\section*{Pores and the Levin relation in a silica-filled resin above $T_g$}

The Levin relation gives the thermal expansion of a composite from its bulk modulus, on the assumption that two phases fill the whole volume. We find the step that uses this assumption, drop it by admitting a small volume of pores, and evaluate the correction for a model underfill with a rubbery resin. At each \emph{Predict}, write down your answer before reading on.

\subsection*{1. Premises}

The filler (f) and the resin (m) are homogeneous, isotropic, linearly elastic and perfectly bonded. Their bulk moduli satisfy $K_f>K_m>0$, their linear expansion coefficients satisfy $A_m>A_f$, and the resin has shear modulus $G_m>0$. Above its glass transition temperature $T_g$ the resin is treated as an elastic solid with relaxed, isothermal moduli. All these constants stay fixed over a uniform temperature step $\Delta T$.

Strains are small, there are no body forces, and the reference state is free of stress. The composite is statistically homogeneous and isotropic, and a representative sample of volume $V$ contains the filler volume fraction $c$.

Tension is positive. The mean stress is $\sigma=\frac{1}{3}\operatorname{tr}\boldsymbol\sigma$ and the volume strain is $\theta=\operatorname{tr}\boldsymbol\varepsilon$. In phase $i$, with symmetric compliance tensor $\mathsf M_i$,
\begin{equation}\label{eq:law}
\boldsymbol\varepsilon=\mathsf M_i\boldsymbol\sigma+A_i\,\Delta T\,\mathbf 1,
\qquad
\theta=\frac{\sigma}{K_i}+3\,\Delta T\,A_i .
\end{equation}
We use the theorem of virtual work. For an equilibrium stress field with surface traction $\mathbf t$, and any continuous displacement $\mathbf u$ with strain $\boldsymbol\varepsilon$,
\begin{equation}\label{eq:vw}
\int\boldsymbol\sigma:\boldsymbol\varepsilon\,dV=\oint\mathbf t\cdot\mathbf u\,dS ,
\end{equation}
where the integrals cover the solid and its whole boundary.

\subsection*{2. Three sums give the relation}

Consider two states of the sample. In state 1 the temperature is unchanged and the outer surface, with normal $\mathbf n$, carries the traction $\sigma_0\mathbf n$. The volume grows by $V\sigma_0/K$, which defines the effective bulk modulus $K$. In state 2 the surface is free and the temperature rises by $\Delta T$. The volume grows by $3\,\Delta T\,AV$, which defines the effective linear expansion coefficient $A$.

Define the load share of phase $i$ in state 1 as
\begin{equation}\label{eq:share}
w_i=\frac{1}{V\sigma_0}\int_{V_i}\sigma^{(1)}\,dV .
\end{equation}

\paragraph{Predict.} What do the shares add up to, and how do they determine $K$?

\paragraph{Answer.} Put the stress of state 1 and the displacement $\mathbf u=\mathbf x$ into \eqref{eq:vw}. The left side is $3\int\sigma^{(1)}dV$ and the right side is $3\sigma_0V$, so
\begin{equation}\label{eq:sumw}
w_f+w_m=1 .
\end{equation}
By \eqref{eq:law}, phase $i$ gains the volume $V\sigma_0w_i/K_i$. Adding the gains of the two phases gives
\begin{equation}\label{eq:sumK}
\frac1K=\frac{w_f}{K_f}+\frac{w_m}{K_m}.
\end{equation}

\paragraph{Predict.} Heating creates internal stress, because the phases expand by different amounts. Can you find $A$ without solving for that stress?

\paragraph{Answer.} Apply \eqref{eq:vw} twice. The stress of state 2 has no surface traction, so $\int\boldsymbol\sigma^{(2)}:\boldsymbol\varepsilon^{(1)}dV=0$. The stress of state 1, paired with the displacement of state 2, gives
\begin{equation}\label{eq:recip}
3\sigma_0VA\,\Delta T
=\int\boldsymbol\sigma^{(1)}:\mathsf M\boldsymbol\sigma^{(2)}\,dV
+3\sigma_0V\,\Delta T\,(w_fA_f+w_mA_m).
\end{equation}
The compliance is symmetric, so the remaining integral equals $\int\boldsymbol\sigma^{(2)}:\boldsymbol\varepsilon^{(1)}dV$ and vanishes. Hence
\begin{equation}\label{eq:sumA}
A=w_fA_f+w_mA_m .
\end{equation}

Write $w=w_m$ and $D=1/K_m-1/K_f>0$. With \eqref{eq:sumw}, the other two sums become $A=A_f+(A_m-A_f)w$ and $1/K=1/K_f+Dw$. Eliminating $w$ gives the Levin relation $A=A_L(K)$, where
\begin{equation}\label{eq:levin}
\begin{aligned}
A_L(K)&=A_f+(A_m-A_f)\,\frac{1/K-1/K_f}{D}\\
&=A_m+(A_f-A_m)\,\frac{1/K-1/K_m}{1/K_f-1/K_m}.
\end{aligned}
\end{equation}
Since $A_L$ falls as $K$ rises, a lower bound on $K$ gives an upper bound on $A$. The Reuss bound for two bonded phases, $K\ge K_R$ with $1/K_R=c/K_f+(1-c)/K_m$, thus gives
\begin{equation}\label{eq:mix}
A\le A_{\mathrm{mix}}=cA_f+(1-c)A_m .
\end{equation}

\subsection*{3. Where the two-phase assumption enters}

Now let the resin contain pores. They are empty and their walls carry neither traction nor surface stress. The volume $V$ includes them, and the filler remains bonded to the resin.

\paragraph{Predict.} Which of the three sums \eqref{eq:sumw}, \eqref{eq:sumK} and \eqref{eq:sumA} must change?

\paragraph{Answer.} The pore walls are traction-free in both states, so they add nothing to the right side of \eqref{eq:vw}. Equations \eqref{eq:sumw} and \eqref{eq:sumA} therefore keep their form. Equation \eqref{eq:sumK} came from equating the volume gain of the sample to that of the two solids, and this is where the assumption entered. A pore changes its volume although it carries no load.

Let the pores gain the volume $\Delta V_v$ in state 1, and define the pore compliance $S=\Delta V_v/(V\sigma_0)$. Then
\begin{equation}\label{eq:porous}
A=A_f+(A_m-A_f)\,w,
\qquad
\frac1K=\frac1{K_f}+Dw+S .
\end{equation}
Inserting this $K$ into \eqref{eq:levin} gives
\begin{equation}\label{eq:general}
A_L(K)-A=(A_m-A_f)\,\frac{S}{D}.
\end{equation}
This holds for any shape and arrangement of pores. For $S>0$ the Levin relation overestimates the expansion, because it counts the pore compliance as extra load on the resin, the phase that expands more.

\subsection*{4. The pore compliance}

To calculate $S$ we add two premises. First, the porous resin acts as a homogeneous isotropic medium on the scale of the filler. It occupies the fraction $1-c$ of the sample, and pores make up the fraction $\phi$ of its volume. Second, it is a space-filling assemblage of hollow resin spheres of graded sizes, each with inner and outer radii $a$ and $b$ in the ratio $a^3/b^3=\phi$.

\paragraph{Predict.} A hollow sphere is pulled outward by a uniform radial traction $s$. Which modulus of the resin resists the growth of the cavity when $G_m\ll K_m$?

\paragraph{Answer.} For a radial displacement $u(r)$, equilibrium requires the volume strain $\theta=r^{-2}\,d(r^2u)/dr$ to be uniform. With the radial stress $\sigma_{rr}=(K_m-\frac{2}{3}G_m)\theta+2G_m\,du/dr$, the solution is
\begin{equation}\label{eq:lame}
u=Cr+\frac{B}{r^2},
\qquad
\sigma_{rr}=3{K_m}C-\frac{4G_mB}{r^3}.
\end{equation}
The conditions $\sigma_{rr}(a)=0$ and $\sigma_{rr}(b)=s$ give
\begin{equation}\label{eq:CB}
C=\frac{s}{3{K_m}(1-\phi)},
\qquad
B=\frac{s\,a^3}{4G_m(1-\phi)} .
\end{equation}
The volume strain of the cavity is then
\begin{equation}\label{eq:cavity}
\frac{3u(a)}{a}=\frac{s}{1-\phi}\left(\frac1{K_m}+\frac{3}{4G_m}\right).
\end{equation}
For $G_m\ll K_m$ the shear term dominates. It comes from $B/r^2$, a displacement that enlarges the cavity while preserving the volume of each element of resin.

All the hollow spheres have the same surface strain $u(b)/b$ under the same traction, so they fit together. The bulk modulus $K_p$ of the porous resin therefore follows from $s/K_p=3u(b)/b$:
\begin{equation}\label{eq:Kp}
\frac1{K_p}=\frac1{1-\phi}\left(\frac1{K_m}+\frac{3\phi}{4G_m}\right).
\end{equation}

\paragraph{Predict.} Between the filler particles the stress is neither uniform nor hydrostatic. Do you need its distribution to obtain $S$?

\paragraph{Answer.} No. The local gain in pore volume is a scalar that is linear in the local stress. In an isotropic medium such a scalar is proportional to the trace, so \eqref{eq:cavity} applies with $s$ equal to the local mean stress of the porous resin. By \eqref{eq:share}, the integral of $s$ over the porous resin is $V\sigma_0w$. Multiplying \eqref{eq:cavity} by $\phi$ and integrating gives
\begin{equation}\label{eq:S}
S=w\,\frac{\phi}{1-\phi}\left(\frac1{K_m}+\frac{3}{4G_m}\right).
\end{equation}

\subsection*{5. The first correction}

Insert \eqref{eq:S} into \eqref{eq:general} and use $(A_m-A_f)w=A-A_f$:
\begin{equation}\label{eq:result}
A_L(K)-A=\frac{\lambda\phi}{1-\phi}\,(A-A_f),
\qquad
\lambda=\frac{1+3{K_m}/(4G_m)}{1-K_m/K_f}.
\end{equation}
To first order in $\phi$, at fixed phase constants, $A$ on the right can be replaced by its pore-free value $A_0$. The first correction to the Levin relation is thus
\begin{equation}\label{eq:first}
A=A_L(K)-\lambda\phi\,(A_0-A_f)+O(\phi^2).
\end{equation}
The factor $\lambda$ contains neither the filler fraction nor the filler shape. The correction is small compared with $A_0-A_f$ when $\lambda\phi\ll1$, which for $G_m\ll K_m$ is a much stronger demand than $\phi\ll1$.

Solving \eqref{eq:result} for $A$ without expanding gives
\begin{equation}\label{eq:mended}
A=A_f+\frac{A_L(K)-A_f}{1+\lambda\phi/(1-\phi)} .
\end{equation}
By \eqref{eq:Kp}, $1/K_p-1/K_f=D\,[1+\lambda\phi/(1-\phi)]$. Equation \eqref{eq:mended} is therefore the Levin relation with $K_p$ in place of $K_m$: filler and porous resin again form two phases.

\subsection*{6. Which side of the relation moves?}

\paragraph{Predict.} A gap opens between $A_L(K)$ and $A$. Do the pores lower the true expansion by that amount, or do they raise the estimate?

\paragraph{Answer.} To decide we need $w$, and hence a filler geometry. Take a space-filling assemblage of coated spheres, each with a filler core of volume fraction $c$ inside a shell of porous resin with moduli $K_p$ and $G_p$.

The core has $u=C_fr$ and mean stress $\sigma_f=3{K_f}C_f$. The shell has the form \eqref{eq:lame} with its own moduli and constants, and the uniform mean stress $\sigma_p=3{K_p}C$. At the core radius $R$, continuity of displacement gives $B/R^3=C_f-C$. Continuity of radial stress then gives $\sigma_f=\sigma_p-4G_p(C_f-C)$. Together with $c\sigma_f+(1-c)\sigma_p=\sigma_0$, this yields
\begin{equation}\label{eq:w}
\rho=\frac{\sigma_f}{\sigma_p}=\frac{1+4G_p/(3{K_p})}{1+4G_p/(3{K_f})},
\qquad
w=\frac{1-c}{1-c+c\rho}.
\end{equation}
Because $K_p<K_f$, the ratio $\rho$ increases with $G_p$, starting from 1 at $G_p=0$. The Voigt bound for the porous resin gives $G_p\le(1-\phi)G_m\le G_m$. We can therefore bracket the expansion without calculating $G_p$:
\begin{equation}\label{eq:bracket}
A_-\le A\le A_{\mathrm{mix}},
\end{equation}
where $A_-$ follows from \eqref{eq:porous} and \eqref{eq:w} with $G_p=G_m$. At $\phi=0$, $A_-$ equals $A_0$. The porosity enters $A_-$ through
\begin{equation}\label{eq:cancel}
\frac{4G_m}{3{K_p}}=\frac{1}{1-\phi}\left(\frac{4G_m}{3{K_m}}+\phi\right).
\end{equation}
Here $\phi$ appears without the large factor $K_m/G_m$. For $G_m\ll K_m$ and $\phi\ll1$, the ratio $\rho$ stays near 1 and the true expansion stays near $A_{\mathrm{mix}}$. The gap opens because $K$ falls and raises the estimate.

\subsection*{7. Size in a model underfill above $T_g$}

All the following parameters are assumed, and the results belong to this model. With ppm/K denoting parts per million per kelvin, the rubbery resin has $K_m=2$~GPa, $G_m=10$~MPa and $A_m=180$~ppm/K. The silica-like filler has $K_f=36$~GPa, $A_f=0.5$~ppm/K and volume fraction $c=0.5$.

Without pores, the coated spheres have $K=3.80$~GPa and $A_0=89.97$~ppm/K. The bounds of Section~2 are $K_R=3.79$~GPa and $A_{\mathrm{mix}}=90.25$~ppm/K.

\paragraph{Predict.} Assume that pores occupy 0.2\% of the porous resin. Is the error of the Levin relation nearer to one part in a thousand, or to one part in three?

\paragraph{Answer.} Equation \eqref{eq:result} gives $\lambda=160$, so $\lambda\phi=0.32$. The first correction in \eqref{eq:first} has the magnitude 28.6~ppm/K, which is 32\% of $A_0$, or about one part in three.

The table gives three assumed porosities beside the pore-free case. It uses $G_p=G_m$, with $K$ from \eqref{eq:porous} and \eqref{eq:S}. The last four columns are in ppm/K.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\phi$ (\%) & $K$ (GPa) & $A_-$ & $A_L(K)$ & $A_L-A_-$ & $\lambda\phi(A_0-A_f)$\\
\hline
0 & 3.80 & 89.97 & 89.97 & 0 & 0\\
0.05 & 3.55 & 89.95 & 97.10 & 7.15 & 7.15\\
0.20 & 2.96 & 89.88 & 118.52 & 28.64 & 28.61\\
1.00 & 1.56 & 89.52 & 233.28 & 143.76 & 143.04\\
\hline
\end{tabular}
\end{center}

In each porous row the first-order term reproduces the gap to within one part in a hundred. At $\phi=0.2$\%, letting $G_p$ range over the whole bracket \eqref{eq:bracket} keeps the gap between 28.6 and 28.8~ppm/K. Over the same range the true expansion differs from $A_0$ by no more than about 0.28~ppm/K.

In each porous row $K$ lies below $K_R$, so the two-phase Reuss bound no longer holds, although $A$ still obeys \eqref{eq:bracket}. In the last row $K$ is even below $K_m$, and the uncorrected relation returns an expansion greater than that of the unfilled resin.

The linear expansion coefficient is plotted against the porosity $\phi$, both as the Levin estimate $A_L(K)$ and as the model value $A_-$, for $c=0.5$ and $G_p=G_m=10$~MPa. The two agree at $\phi=0$, but the estimate climbs almost linearly and passes $A_m$, while $A_-$ stays within 0.73~ppm/K of $A_{\mathrm{mix}}$ up to $\phi=1$\%. Nearly the whole gap comes from the rise of the estimate.

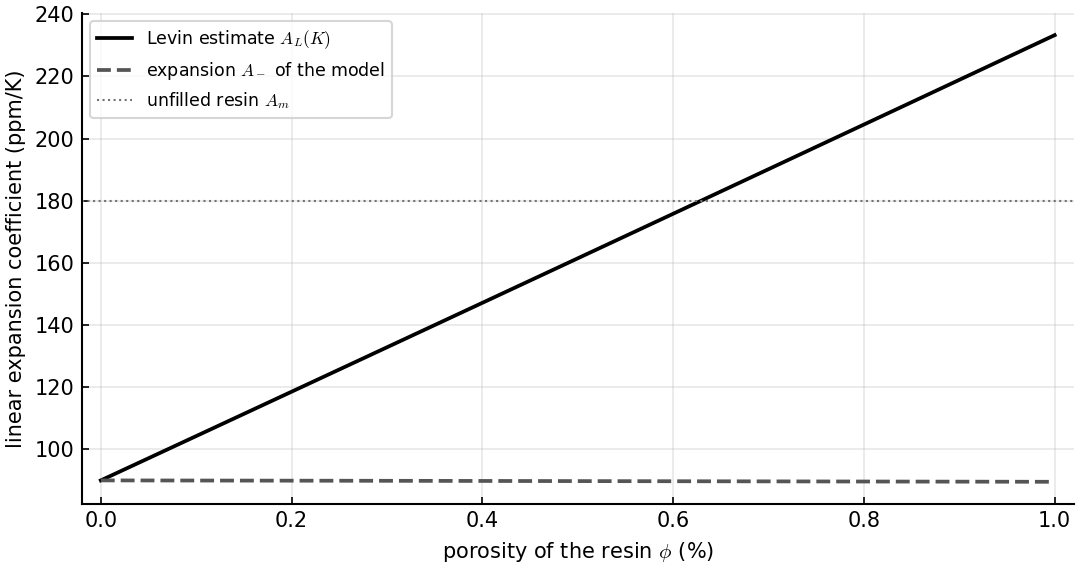

\paragraph{Predict.} How little porosity keeps the error below a fraction $\eta=0.01$ of $A-A_f$? How does that limit change if the shear modulus of the resin is raised to an assumed 1~GPa, with the other constants fixed?

\paragraph{Answer.} By \eqref{eq:result} the condition is $\lambda\phi/(1-\phi)<\eta$, that is,
\begin{equation}\label{eq:tol}
\phi<\frac{\eta}{\lambda+\eta}.
\end{equation}
For the stiff resin, $\lambda=2.65$ and the limit is 0.38\%. For the rubbery resin the limit is 62.5 parts per million by volume, smaller by a factor of 60.